**Problem.** A neutral shallow donor in a model magnetic semiconductor of the EuTe kind binds one electron. The localized spins are paramagnetic, with an isotropic local susceptibility, and no external field is applied. The temperature is 20 K. The model parameters are all assumed:

| Quantity | Assumed value |
|---|---|
| Exchange constant $\alpha$ | 8 meV nm³ |
| Susceptibility $\chi=dM/dB$ | 8 × 10⁴ A/(m T) |
| Envelope radius $a$ | 2 nm |
| $g$ factor of the localized spins | 2 |
| Saturation magnetization $M_s$ | 10⁶ A/m |

Find (a) the polaron energy $\varepsilon_p$, (b) the most probable spin splitting $\Delta$ of the donor electron, and (c) the mean magnetization at the donor centre when the splitting has that value, as a fraction of $M_s$.

## Solution, as margin comments

**Beside "the electron sees an exchange field".** The envelope is $\psi(r)=e^{-r/a}/\sqrt{\pi a^3}$, with $a$ held fixed. The electron spin $\mathbf s$ (in units of $\hbar$) couples to the localized spins $\mathbf S_i$ through $H=-\alpha\,\mathbf s\cdot\sum_i\mathbf S_i|\psi(\mathbf R_i)|^2$. The localized moments are $-g\mu_B\mathbf S_i$. Replacing them by a continuous magnetization $\mathbf M(\mathbf r)$ gives

$$H=\mathbf s\cdot\boldsymbol\Delta,\qquad \boldsymbol\Delta=\frac{\alpha}{g\mu_B}\int \mathbf M(\mathbf r)\,|\psi(\mathbf r)|^2\,d^3r .$$

The levels are $\pm\Delta/2$ with $\Delta=|\boldsymbol\Delta|$, so $\Delta$ is the full splitting. Reversing the sign of $\alpha$ reverses $\boldsymbol\Delta$ and leaves the levels unchanged.

**Beside "the magnetization fluctuates".** In linear response the free energy density is $M^2/(2\chi)-\mathbf M\cdot\mathbf B$. Its minimum lies at $\mathbf M=\chi\mathbf B$, which fixes the meaning of $\chi$. Divide space into cells of volume $v$ that fluctuate independently. At $B=0$ each Cartesian component of $\mathbf M$ in a cell has the weight $\exp[-vM_j^2/(2\chi k_BT)]$, hence the variance $\chi k_BT/v$. A cell enters $\boldsymbol\Delta$ with the factor $(\alpha/g\mu_B)\,v|\psi|^2$. Summing the variances over the cells gives, for each component of $\boldsymbol\Delta$ before the electron acts back,

$$\sigma^2=\left(\frac{\alpha}{g\mu_B}\right)^2\chi k_BT\int|\psi|^4d^3r .$$

The cell volume has dropped out. The remaining integral is

$$\int|\psi|^4d^3r=\frac{4\pi}{\pi^2a^6}\int_0^\infty r^2e^{-4r/a}dr=\frac{1}{8\pi a^3}.$$

**Beside the definition of $\varepsilon_p$.** Writing $\sigma^2=4\varepsilon_pk_BT$ gives

$$\varepsilon_p=\frac{\alpha^2\chi}{32\pi a^3(g\mu_B)^2}.$$

The units are $(\mathrm{J\,m^3})^2\,\mathrm{A\,m^{-1}T^{-1}}/[\mathrm{m^3(J/T)^2}]=\mathrm{A\,m^2\,T}=\mathrm J$.

**Beside "the distribution of splittings".** Two factors join the Gaussian $\exp[-\Delta^2/(2\sigma^2)]$. The trace over the electron spin gives $e^{\Delta/2k_BT}+e^{-\Delta/2k_BT}=2\cosh(\Delta/2k_BT)$. The shell of vectors $\boldsymbol\Delta$ with length between $\Delta$ and $\Delta+d\Delta$ has the volume $4\pi\Delta^2d\Delta$. Therefore

$$P(\Delta)\propto\Delta^2\cosh\!\left(\frac{\Delta}{2k_BT}\right)\exp\!\left(-\frac{\Delta^2}{8\varepsilon_pk_BT}\right).$$

**Beside "the maximum lies at".** Setting $d\ln P/d\Delta=0$ gives

$$\frac{2}{\Delta}+\frac{1}{2k_BT}\tanh\frac{\Delta}{2k_BT}-\frac{\Delta}{4\varepsilon_pk_BT}=0 .$$

Multiplication by $-4\varepsilon_pk_BT\,\Delta$ turns this into

$$\Delta^2-2\varepsilon_p\Delta\tanh\frac{\Delta}{2k_BT}-8\varepsilon_pk_BT=0 .$$

With $x=\Delta/(2k_BT)$ and $\lambda=\varepsilon_p/(k_BT)$ the condition is dimensionless:

$$x^2-\lambda x\tanh x-2\lambda=0 .$$

Divided by $\lambda x^2$, it reads $1/\lambda=\tanh x/x+2/x^2$. The right side falls steadily from infinity to zero for $x>0$, so there is one positive root. It is a maximum, since $P$ vanishes at both ends.

**Beside "cold" and "hot".** The two words refer to $\lambda$, and $\varepsilon_p$ itself may vary with temperature through $\chi$.

- *Hot, $\lambda\to0$.* Since $0\le x\tanh x\le x^2$, the root obeys $2\lambda\le x^2\le2\lambda/(1-\lambda)$ for $\lambda<1$. Hence $x^2/(2\lambda)\to1$, which means $\Delta\to\sqrt{8\varepsilon_pk_BT}$ in ratio.
- *Cold, $\lambda\to\infty$.* Since $x^2\ge2\lambda$, $x$ grows without bound and $\tanh x\to1$. Dividing the condition by $\lambda^2$ then leaves $(x/\lambda)^2-(x/\lambda)\to0$. The next comment shows $x>\lambda$, which selects $x/\lambda\to1$, or $\Delta\to2\varepsilon_p$ in ratio.

**Beside "between the two limits".** The peak does not lie between the two limiting expressions; it exceeds both. The term with $\tanh$ is positive, so $\Delta^2>8\varepsilon_pk_BT$. At $x=\lambda$ the left side of the dimensionless condition equals

$$\lambda^2(1-\tanh\lambda)-2\lambda=\lambda\left(\frac{2\lambda}{e^{2\lambda}+1}-2\right)<0,$$

because $e^{2\lambda}>2\lambda$. The left side has the sign of $x-x_{\rm root}$, so the root lies above $\lambda$ and $\Delta>2\varepsilon_p$.

**Beside (a), the polaron energy.** The inputs in SI units are $\alpha=$ 1.28 × 10⁻⁴⁸ J m³, $g\mu_B=$ 1.85 × 10⁻²³ J/T and $32\pi a^3=$ 8.04 × 10⁻²⁵ m³. With $\chi=$ 8 × 10⁴ A/(m T) they give

$\varepsilon_p=$ 4.75 × 10⁻²² J $=$ **2.96 meV**.

**Beside (b), the splitting.** The thermal energy is $k_BT=$ 1.72 meV, so $\lambda=$ 1.72. The root of the dimensionless condition is $x=$ 2.90, and

$\Delta=2k_BT\,x=$ **9.99 meV**.

The limiting expressions would give $2\varepsilon_p=$ 5.93 meV and $\sqrt{8\varepsilon_pk_BT}=$ 6.39 meV. Both are smaller than the root, as derived.

The plot below shows the most probable splitting and its two limiting expressions, in units of $\varepsilon_p$, against $k_BT/\varepsilon_p$; in these units no other parameter enters. The root approaches $2\varepsilon_p$ on the cold side and $\sqrt{8\varepsilon_pk_BT}$ on the hot side, and stays above both in between. The present donor, at $k_BT/\varepsilon_p=$ 0.581, lies close to the crossing of the two limits, where neither is a good approximation.

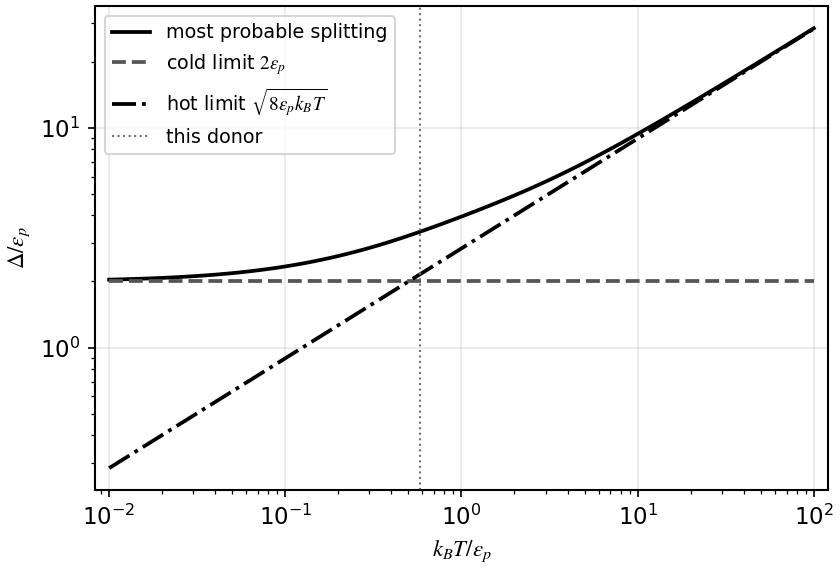

**Beside "a splitting without a field".** A peak at nonzero $\Delta$ does not by itself show that the electron polarizes its surroundings, because the shell factor $\Delta^2$ produces a peak even for $\lambda\to0$. The density per unit volume of $\boldsymbol\Delta$ space lacks this factor. Near the origin its logarithm varies as

$$\frac{\Delta^2}{8k_BT}\left(\frac{1}{k_BT}-\frac{1}{\varepsilon_p}\right).$$

For $\varepsilon_p>k_BT$ the origin is a local minimum, and vectors of finite length are favoured even without the shell factor. The present donor meets this condition.

**Beside (c), the Gaussian and saturation.** A Gaussian sets no upper bound on $M$, whereas the localized spins saturate at $M_s$. For a given $\boldsymbol\Delta$, the mean of the Gaussian field is the profile that minimizes $\int M^2/(2\chi)\,d^3r$ under that constraint. A Lagrange multiplier gives $\mathbf M\propto|\psi|^2\boldsymbol\Delta$, and the constraint fixes the factor:

$$\mathbf M(r)=\frac{8g\mu_B}{\alpha}\,\boldsymbol\Delta\,e^{-2r/a}.$$

The free energy of this profile is $\Delta^2/(8\varepsilon_p)$, which is the cost in the exponent of $P(\Delta)$. At the centre, for the splitting found in (b),

$M(0)=8g\mu_B\Delta/\alpha=$ 1.85 × 10⁵ A/m, or **0.185 of $M_s$**.

The mean profile is largest at the centre, so it stays below saturation everywhere in this model.